# Threshold shift of a floating-gate cell from a trapped sheet in the tunnel oxide

## Problem

A planar NAND cell consists, from the bottom up, of p-type silicon, a tunnel oxide, a floating gate, an inter-gate dielectric and a control gate. Program/erase cycling has left a uniform sheet of trapped electrons in the tunnel oxide. The fresh cell has no such sheet.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Tunnel-oxide thickness | $t$ | 7 nm | given |
| Trapped electrons per area | $N$ | 1.0 × 10¹² cm⁻² | given |
| Distance of the sheet from the silicon | $x$ | 3 nm | given |
| Relative permittivity of the oxide | $\varepsilon_r$ | 3.9 | assumed |
| Capacitance between the two gates, per tunnel-oxide area | $C_{pp}$ | 750 nF/cm² | assumed |

The assumed values define a model cell, and all numerical results are the model's. Constants: $q$ = 1.602 × 10⁻¹⁹ C and $\varepsilon_0$ = 8.854 × 10⁻¹⁴ F/cm.

Premises:

- The fields in the tunnel oxide are one-dimensional. The floating gate does not couple to source, drain or neighbouring cells.
- Both gates are ideal conductors and the dielectrics are linear. The sheet is the sole charge in the dielectrics, and it stays fixed during reading and during pulses.
- Threshold is reached at a silicon surface potential $\psi_T$ and a silicon charge per area $-D_T$. Both are the same in the fresh and the cycled cell, and there are no interface states.
- Voltages are measured from the silicon body. Work-function differences are set to zero, since a constant offset cancels in every shift.

**(a)** Derive the shift $\Delta V_T$ of the control-gate threshold at fixed floating-gate charge.

**(b)** Evaluate it for the given sheet, and for the same sheet at $x=0$, $t/2$ and $t$.

**(c)** Find the shift of the floating-gate potential at threshold. Relate it to $\Delta V_T$ through the coupling ratio.

**(d)** Find the shift when the same electrons are spread uniformly through the oxide. Which trapped densities are compatible with the shift of the given sheet if the position is unknown?

**(e)** Now let program and erase pulses of fixed voltage set the floating-gate charge. Assume that each pulse ends when the field at the injecting electrode reaches a set value. Take this value, and the surface potential at the end of the pulse, to be the same in the fresh and the cycled cell. Find the shifts of the programmed and the erased threshold.

## Solution

### (a) Electrostatics of the stack

All charges are per tunnel-oxide area. The sheet carries $Q=-qN$, the floating gate $Q_{fg}$ and the silicon $Q_s$. Write $\varepsilon=\varepsilon_r\varepsilon_0$. The symbol $\Delta$ means cycled minus fresh.

Count the displacement $D$ as positive when it points from the gates toward the silicon. It equals $D_1$ below the sheet and $D_2$ above it. Gauss's law at the silicon surface and at the sheet gives

$$D_1=-Q_s,\qquad D_2=D_1-Q. \tag{1}$$

The floating-gate potential is the surface potential $\psi_s$ plus the drops across the two oxide slabs:

$$V_{fg}=\psi_s+\frac{D_1x}{\varepsilon}+\frac{D_2(t-x)}{\varepsilon}=\psi_s+\frac{D_1t}{\varepsilon}-\frac{Q(t-x)}{\varepsilon}. \tag{2}$$

The floating gate holds $D_2$ on its lower face and $C_{pp}(V_{fg}-V_{cg})$ on the face toward the control gate, whose voltage is $V_{cg}$:

$$Q_{fg}=D_2+C_{pp}(V_{fg}-V_{cg}). \tag{3}$$

Solve (3) for $V_{cg}$ and insert (1) and (2):

$$V_{cg}=\psi_s+SD_1-Q\left[\frac{t-x}{\varepsilon}+\frac{1}{C_{pp}}\right]-\frac{Q_{fg}}{C_{pp}}. \tag{4}$$

Here $S=1/C_{ox}+1/C_{pp}$ is the inverse capacitance of the whole stack, with $C_{ox}=\varepsilon/t$.

The threshold $V_T$ is the value of (4) at $\psi_s=\psi_T$ and $D_1=D_T$. The first two terms are then the same in both cells. At fixed $Q_{fg}$ the last term cancels too, leaving

$$\boxed{\Delta V_T=-Q\left[\frac{t-x}{\varepsilon}+\frac{1}{C_{pp}}\right]} \tag{5}$$

The charges of the silicon and the floating gate are unchanged, so the whole countercharge $-Q$ sits on the control gate. The bracket is the inverse capacitance between sheet and control gate: the upper oxide slab in series with $C_{pp}$. Electrons have $Q<0$ and raise the threshold.

### (b) Numbers

- Sheet charge: $-Q=qN$ = 160.2 nC/cm².
- Permittivity: $\varepsilon$ = 3.453 × 10⁻¹³ F/cm.
- Whole oxide: $C_{ox}$ = (3.453 × 10⁻¹³ F/cm)/(7.0 × 10⁻⁷ cm) = 493.3 nF/cm².
- Upper slab: $\varepsilon/(t-x)$ = (3.453 × 10⁻¹³ F/cm)/(4.0 × 10⁻⁷ cm) = 863.3 nF/cm².

With nC/nF = V, the two terms of (5) are:

- Oxide term: (160.2 nC/cm²)/(863.3 nF/cm²) = 0.1856 V.
- Inter-gate term: (160.2 nC/cm²)/(750 nF/cm²) = 0.2136 V.

Their sum is $\Delta V_T$ = **0.3992 V**.

| Sheet position | Oxide term (V) | Inter-gate term (V) | $\Delta V_T$ (V) |
|---|---|---|---|
| $x=0$ | 0.3248 | 0.2136 | 0.5384 |
| $x$ = 3 nm | 0.1856 | 0.2136 | 0.3992 |
| $x=t/2$ | 0.1624 | 0.2136 | 0.3760 |
| $x=t$ | 0 | 0.2136 | 0.2136 |

The shift falls linearly with $x$, by $qN/\varepsilon$ = 46.4 mV/nm. At $x=0$ it is $-QS$. At $x=t$ it is $-Q/C_{pp}$, which by (4) is the shift from the same charge placed on the floating gate.

### (c) Floating-gate potential and coupling ratio

At threshold, (2) gives

$$\Delta V_{fg}=-\frac{Q(t-x)}{\varepsilon},$$

which is the oxide term, 0.1856 V.

Define the coupling ratio as $\alpha=\partial V_{fg}/\partial V_{cg}$ at fixed $\psi_s$, $Q$ and $Q_{fg}$. A change $\delta D_1$ moves $V_{fg}$ by $\delta D_1/C_{ox}$ and $V_{cg}$ by $S\,\delta D_1$. Hence

$$\alpha=\frac{1}{C_{ox}S}=\frac{C_{pp}}{C_{pp}+C_{ox}},$$

and here $\alpha$ = 0.6032. Since $\Delta V_{fg}/\alpha=-Q(1-x/t)S$, equation (5) can be rearranged as

$$\Delta V_T=\frac{\Delta V_{fg}}{\alpha}-\frac{x}{t}\,\frac{Q}{C_{pp}}. \tag{6}$$

The first contribution is 0.3077 V and the second is 0.09155 V.

The second comes from induced charge. At fixed $V_{fg}$ and $\psi_s$, (1) and (2) show that the sheet changes $D_2$, the charge on the lower face of the floating gate, by $-Qx/t$. The total $Q_{fg}$ is fixed, so $+Qx/t$ appears on the upper face and adds a drop across $C_{pp}$. The sheet thus acts on the threshold like a charge $Q(1-x/t)$ at the silicon interface together with a charge $Qx/t$ on the floating gate.

### (d) Distributed charge

Equation (5) is linear in $Q$, so the shifts of several sheets add. For a charge density $\rho(z)$ at height $z$ above the silicon, with nonzero total $Q=\int_0^t\rho\,dz$,

$$\Delta V_T=-\int_0^t\rho(z)\left[\frac{t-z}{\varepsilon}+\frac{1}{C_{pp}}\right]dz=-Q\left[\frac{t-\bar x}{\varepsilon}+\frac{1}{C_{pp}}\right], \tag{7}$$

where $\bar x=Q^{-1}\int_0^t z\rho\,dz$ is the centroid. A uniform distribution has $\bar x=t/2$ and gives $\Delta V_T$ = **0.3760 V**.

One threshold shift fixes the product of $Q$ and the bracket, and does not separate the two. For charge of one sign $0\le\bar x\le t$, so

$$\frac{\Delta V_T}{qS}\le N\le\frac{C_{pp}\,\Delta V_T}{q}.$$

A shift of 0.3992 V is therefore compatible with densities from **7.41 × 10¹¹ cm⁻²** (all at the silicon) to **1.87 × 10¹² cm⁻²** (all at the floating gate).

### (e) Floating-gate charge set by the pulses

Write (4) once at threshold and once at the end of a pulse, with the same $Q$ and $Q_{fg}$, and subtract:

$$V_T=V_{cg}+(\psi_T-\psi_s)+S\,(D_T-D_1).$$

Here $V_{cg}$, $\psi_s$ and $D_1$ are the values at the end of the pulse. The first two are the same in both cells by assumption, so

$$\Delta V_T=-S\,\Delta D_1. \tag{8}$$

**Program.** Electrons are injected from the silicon, so the pulse ends at a set $D_1$. Then $\Delta D_1=0$ and

$$\Delta V_T^{P}=0.$$

By (4), $\Delta Q_{fg}=-Q\,[1+C_{pp}(t-x)/\varepsilon]$. After programming, the floating gate holds 1.87 × 10¹² cm⁻² fewer electrons than in the fresh cell, which cancels the shift (5).

**Erase.** Electrons are injected from the floating gate, so the pulse ends at a set $D_2$. By (1), $\Delta D_1=Q$, and (8) gives

$$\Delta V_T^{E}=-QS,$$

independent of $x$. Its value is (160.2 nC/cm²)/(297.6 nF/cm²) = **0.5384 V**.

By (4), $\Delta Q_{fg}=C_{pp}Qx/\varepsilon$. The floating gate keeps 6.52 × 10¹¹ cm⁻² more electrons than in the fresh cell. They add $-Qx/\varepsilon$ = 0.1392 V to the 0.3992 V of (5).

Under these pulse conditions the programmed threshold stays in place and the erased threshold rises, so the window between them narrows by 0.5384 V.

Compared with the shift (5) at fixed floating-gate charge, the erased threshold moves at least as far and the programmed one not at all, as the plot against sheet position shows for $N$ = 1.0 × 10¹² cm⁻², $t$ = 7 nm and the model's $\varepsilon_r$ and $C_{pp}$. The shift at fixed $Q_{fg}$ falls linearly from 0.5384 V at $x=0$, where it meets the erased shift, to 0.2136 V at $x=t$. The two shifts set by the pulses are flat, so the window narrows by the same amount wherever the sheet lies.

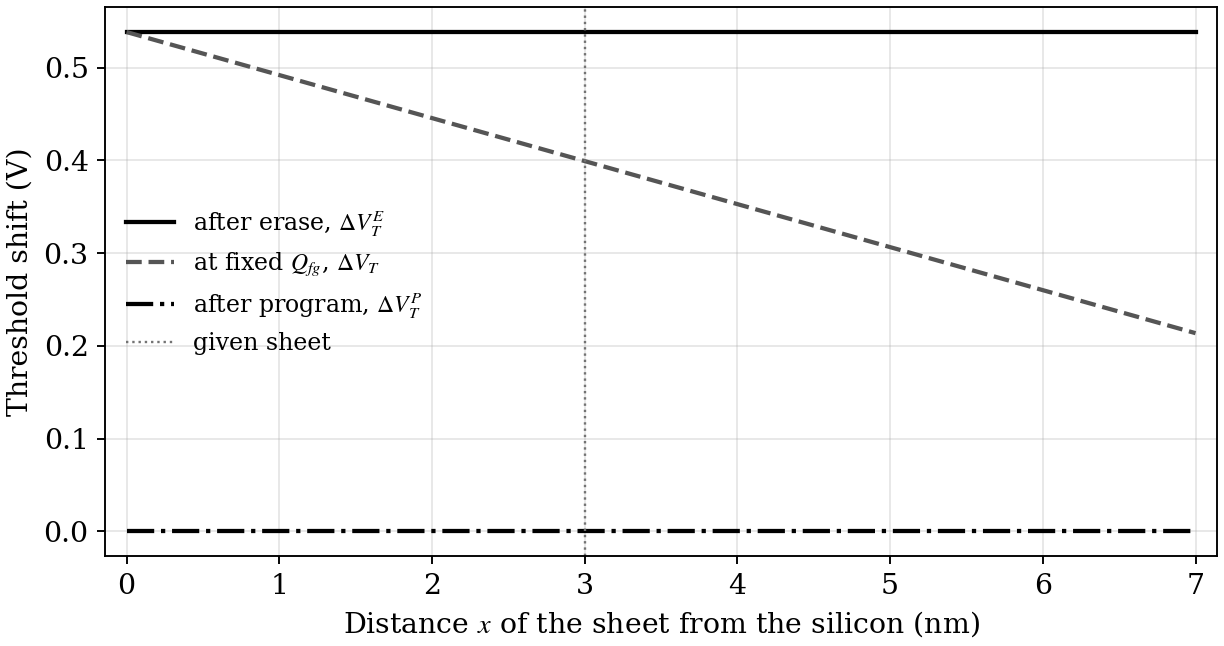

